# Growth-rate dependence of the apparent critical thickness: solution key

**Problem.** A compressively strained Si$_{1-c}$Ge$_c$ layer grows on silicon at constant temperature, composition and growth rate $V$. Relaxation is reported when the plastically relieved strain reaches a detection limit $\gamma_d$. Find the thickness $h_a$ at which this happens, its dependence on $V$, and its limiting form near the equilibrium critical thickness $h_c$. Evaluate the result for a model layer.

## Premises and conventions

All strains are positive magnitudes. The misfit is $f$, the in-plane strain relieved by dislocations is $\gamma$, and the elastic strain left in the layer is $\varepsilon=f-\gamma$. The logarithm $\ln$ is natural.

1. The thickness is $h=Vt$, with $V$ constant.
2. The layer strain drives a dislocation with a force $Ah\varepsilon$. The line tension opposes it with a force $S$. Both $A$ and $S$ are constants.
3. The glide velocity is $v=v_1e$, where $e$ is the excess strain defined in part (a) and $v_1$ is constant at fixed temperature. For $e\le 0$ there is neither glide nor multiplication.
4. The number $N$ of dislocations per unit area grows by multiplication, $dN/dt=M\,e\,v\,N$, with constant $M$.
5. The dislocation number and the relieved strain are linked by $\gamma+\gamma_0=\kappa N$, with constant $\kappa$. The seed strain $\gamma_0>0$ represents the dislocations present when $\gamma=0$.
6. Relaxation is slight: up to detection, $\gamma\ll f(1-h_c/h)$. Part (f) bounds the error that this premise causes.

## (a) Excess strain and rate law (4 marks)

The two forces balance at the equilibrium residual strain $\varepsilon_{eq}=S/(Ah)$. The critical thickness $h_c$ is the thickness at which the unrelaxed layer, with $\varepsilon=f$, is in balance, so $S=Ah_cf$. Therefore

$$\varepsilon_{eq}(h)=f\,\frac{h_c}{h}.$$

The net force divided by $Ah$ is the excess strain,

$$e=\varepsilon-\varepsilon_{eq}=f\left(1-\frac{h_c}{h}\right)-\gamma .$$

Insert $v=v_1e$ into premise 4 and multiply by $\kappa$. Since $\gamma_0$ is constant, $\kappa\,dN/dt=d\gamma/dt$, and

$$\frac{d\gamma}{dt}=K e^2(\gamma+\gamma_0),\qquad K=Mv_1 .$$

Strain is dimensionless, so $K$ is a rate. For $h\le h_c$ the unrelaxed layer has $e\le0$. The initial condition is therefore $\gamma=0$ at $h=h_c$.

## (b) Integration during growth (4 marks)

By premise 6, $\gamma$ is dropped from $e$, where it is compared with $f(1-h_c/h)$. It is kept in $\gamma+\gamma_0$, where it is compared with $\gamma_0$. With $dt=dh/V$,

$$\frac{d\gamma}{\gamma+\gamma_0}=\frac{Kf^2}{V}\left(1-\frac{h_c}{h}\right)^2dh .$$

Integrate the left side from $0$ to $\gamma_d$ and the right side from $h_c$ to $h_a$. The left side gives

$$L\equiv\ln\left(1+\frac{\gamma_d}{\gamma_0}\right).$$

On the right, expand the square and integrate term by term:

$$\int_{h_c}^{h_a}\left(1-\frac{2h_c}{h}+\frac{h_c^2}{h^2}\right)dh=(h_a-h_c)-2h_c\ln\frac{h_a}{h_c}+h_c^2\left(\frac1{h_c}-\frac1{h_a}\right).$$

The terms $-h_c$ and $+h_c$ cancel. The detection condition is

$$\boxed{Kf^2\left[h_a-\frac{h_c^2}{h_a}-2h_c\ln\frac{h_a}{h_c}\right]=V\ln\left(1+\frac{\gamma_d}{\gamma_0}\right)}$$

## (c) One solution for each growth rate (3 marks)

Define $x=h_a/h_c$ and divide the condition by $Kf^2h_c$:

$$F(x)\equiv x-\frac1x-2\ln x=\Lambda,\qquad \Lambda=\frac{VL}{Kf^2h_c}.$$

The derivative is

$$F'(x)=1+\frac1{x^2}-\frac2x=\left(1-\frac1x\right)^2,$$

which is positive for $x>1$. Moreover $F(1)=0$ and $F\to\infty$ as $x\to\infty$. Each $\Lambda>0$ thus has exactly one solution $x>1$, and it increases with $V$.

The substitution $x=e^w$, in which $e$ is the base of the natural logarithm, gives a compact form:

$$h_a=h_c\exp(w),\qquad 2(\sinh w-w)=\Lambda .$$

## (d) Cube-root law near $h_c$ (4 marks)

Write $\delta=x-1$ and $y=(3\Lambda)^{1/3}$. From $F'$,

$$F(1+\delta)=\int_0^\delta\frac{\sigma^2}{(1+\sigma)^2}\,d\sigma<\int_0^\delta\sigma^2\,d\sigma=\frac{\delta^3}{3}.$$

Since $F=\Lambda=y^3/3$, this means $\delta>y$.

For an upper bound, use the series of $\sinh w$, whose terms are all positive for $w>0$. It gives $2(\sinh w-w)>w^3/3$, hence $w<y$. Together,

$$1+y<\frac{h_a}{h_c}<\exp(y).$$

Subtract 1 and divide by $y$. The ratio $\delta/y$ lies between $1$ and $(\exp(y)-1)/y$, and the latter tends to 1 as $y\to0$. Therefore $\delta\to y$ in ratio, and

$$\boxed{h_a-h_c\simeq\left[\frac{3Vh_c^2}{Kf^2}\ln\left(1+\frac{\gamma_d}{\gamma_0}\right)\right]^{1/3}\propto V^{1/3}\qquad(\Lambda\to0)}$$

The next terms follow from $2(\sinh w-w)=w^3/3+w^5/60+\dots$. Multiplication by 3 gives $y^3=w^3(1+w^2/20+\dots)$, so $w=y-y^3/60+\dots$. Expanding $\delta=\exp(w)-1$ then gives

$$\delta=y+\frac{y^2}{2}+\left(\frac16-\frac1{60}\right)y^3+\dots=y+\frac{y^2}{2}+\frac{3y^3}{20}+\dots$$

The relative correction to the cube-root law begins with $y/2$. The law therefore requires $y\ll1$.

## (e) Local exponent at any thickness (2 marks)

Let $p=d\ln(h_a-h_c)/d\ln V$, with all other parameters fixed. Since $\Lambda\propto V$, differentiation of $F(x)=\Lambda$ gives $F'(x)\,dx=F(x)\,d\ln V$. Division by $(x-1)F'(x)$ yields

$$p=\frac{F(x)}{(x-1)F'(x)}=\frac{x^2F(x)}{(x-1)^3}.$$

For $x\to1$, $F\simeq(x-1)^3/3$ and $p\to1/3$. For $x\to\infty$, $F\simeq x$ and $p\to1$.

## (f) Error made by dropping $\gamma$ from the excess strain (4 marks)

Let $u=1-h_c/h$, and let $u_a$ be its value at $h_a$. Define

$$r=\frac{\gamma_d}{fu_a},$$

and assume $r<1$. Let $\gamma_s$ be the solution of part (b), and let $\gamma_f$ be the solution of the rate law with the full excess strain $e=fu-\gamma_f$. The full solution reaches $\gamma_d$ at $h_f$.

**Lower bound.** At any point where $e=0$, the rate $d\gamma_f/dh$ vanishes while $fu$ increases. Hence $e$ cannot become negative, and $0\le e\le fu$. The full solution therefore grows no faster in $\ln(\gamma+\gamma_0)$ than the simplified one. This gives $\gamma_f\le\gamma_s$ and $h_f\ge h_a$.

**Upper bound.** With $h/h_c=1/(1-u)$,

$$\frac{dF}{du}=\frac{u^2}{(1-u)^2},$$

which increases with $u$. So $F$ is an increasing convex function of $u$. The function

$$\gamma_s=\gamma_0\left[\exp\left(\frac{Kf^2h_c}{V}F\right)-1\right]$$

is then convex in $u$ as well, and it vanishes at $u=0$. For such a function $\gamma_s/u$ does not decrease, so $\gamma_s\le rfu$ up to $h_a$. Between $h_a$ and $h_f$, $\gamma_f\le\gamma_d=rfu_a\le rfu$.

In both intervals $e\ge(1-r)fu$. Integration of the full rate law up to detection gives $L\ge(1-r)^2(Kf^2h_c/V)\,F(h_f/h_c)$, or

$$\Lambda\le F\left(\frac{h_f}{h_c}\right)\le\frac{\Lambda}{(1-r)^2}.$$

Detection does occur in the full model, because $F$ grows without limit and would otherwise violate the upper bound. The two bounds merge as $r\to0$, which is the precise content of premise 6.

## (g) Numerical illustration (4 marks)

The model layer has germanium fraction $c=$ 0.3 and grows from silane and germane at 550 °C. The gas supply and temperature enter through the constant values of $V$, $f$ and $K$. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| misfit $f$ | 0.012 |
| equilibrium critical thickness $h_c$ | 8 nm |
| rate constant $K$ | 100 s$^{-1}$ |
| seed strain $\gamma_0$ | 10⁻⁶ |
| detection limit $\gamma_d$ | 10⁻⁴ |

They give $L=$ 4.62 and $Kf^2h_c=$ 0.115 nm/s. The three prescribed growth rates span the change from the full relation towards the cube-root limit.

| $V$ (nm/s) | $\Lambda$ | $h_a$ (nm) | cube-root estimate $h_c(1+y)$ (nm) | $p$ |
|---|---|---|---|---|
| 0.08 | 3.20 | 58.6 | 25.0 | 0.680 |
| 0.01 | 0.401 | 22.7 | 16.5 | 0.518 |
| 0.0001 | 0.00401 | 10.1 | 9.83 | 0.372 |

For the first row, the equation to solve is $2(\sinh w-w)=$ 3.20. Its root is $w=$ 1.99, and $h_a=h_c\exp(w)$ gives 58.6 nm.

The error bounds of part (f) are:

| $V$ (nm/s) | $r$ | lower bound on $h_f$ (nm) | upper bound on $h_f$ (nm) |
|---|---|---|---|
| 0.08 | 0.00965 | 58.59 | 59.26 |
| 0.01 | 0.0129 | 22.73 | 22.93 |
| 0.0001 | 0.0407 | 10.06 | 10.12 |

Reducing $V$ from 0.08 to 0.01 nm/s divides $h_a-h_c$ by 3.44. The cube-root law would divide it by 2. The full relation is therefore needed for these two rates. At 0.0001 nm/s the exponent is 0.372, closer to $1/3$ than at either faster rate.

Part (d), the cube-root limit of the detection condition, is illustrated by plotting $h_a-h_c$ against $V$ on logarithmic axes, with $f=$ 0.012, $h_c=$ 8 nm, $K=$ 100 s$^{-1}$, $\gamma_0=$ 10⁻⁶ and $\gamma_d=$ 10⁻⁴ held fixed. The full relation lies above the cube-root law at every growth rate shown; the two curves draw together as $V$ decreases and separate widely at fast growth.

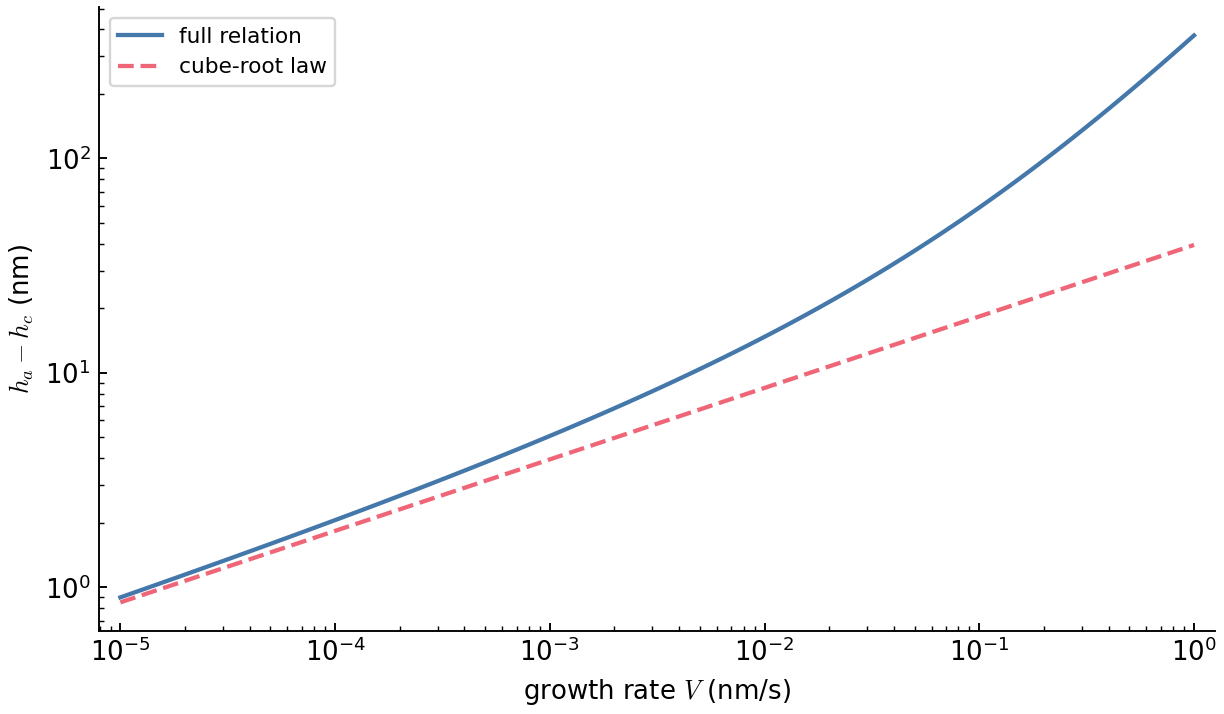

**Answer for the model layer:** at $V=$ 0.08 nm/s, relaxation is first detected at $h_a=$ 58.6 nm, which is 7.32 times the equilibrium critical thickness.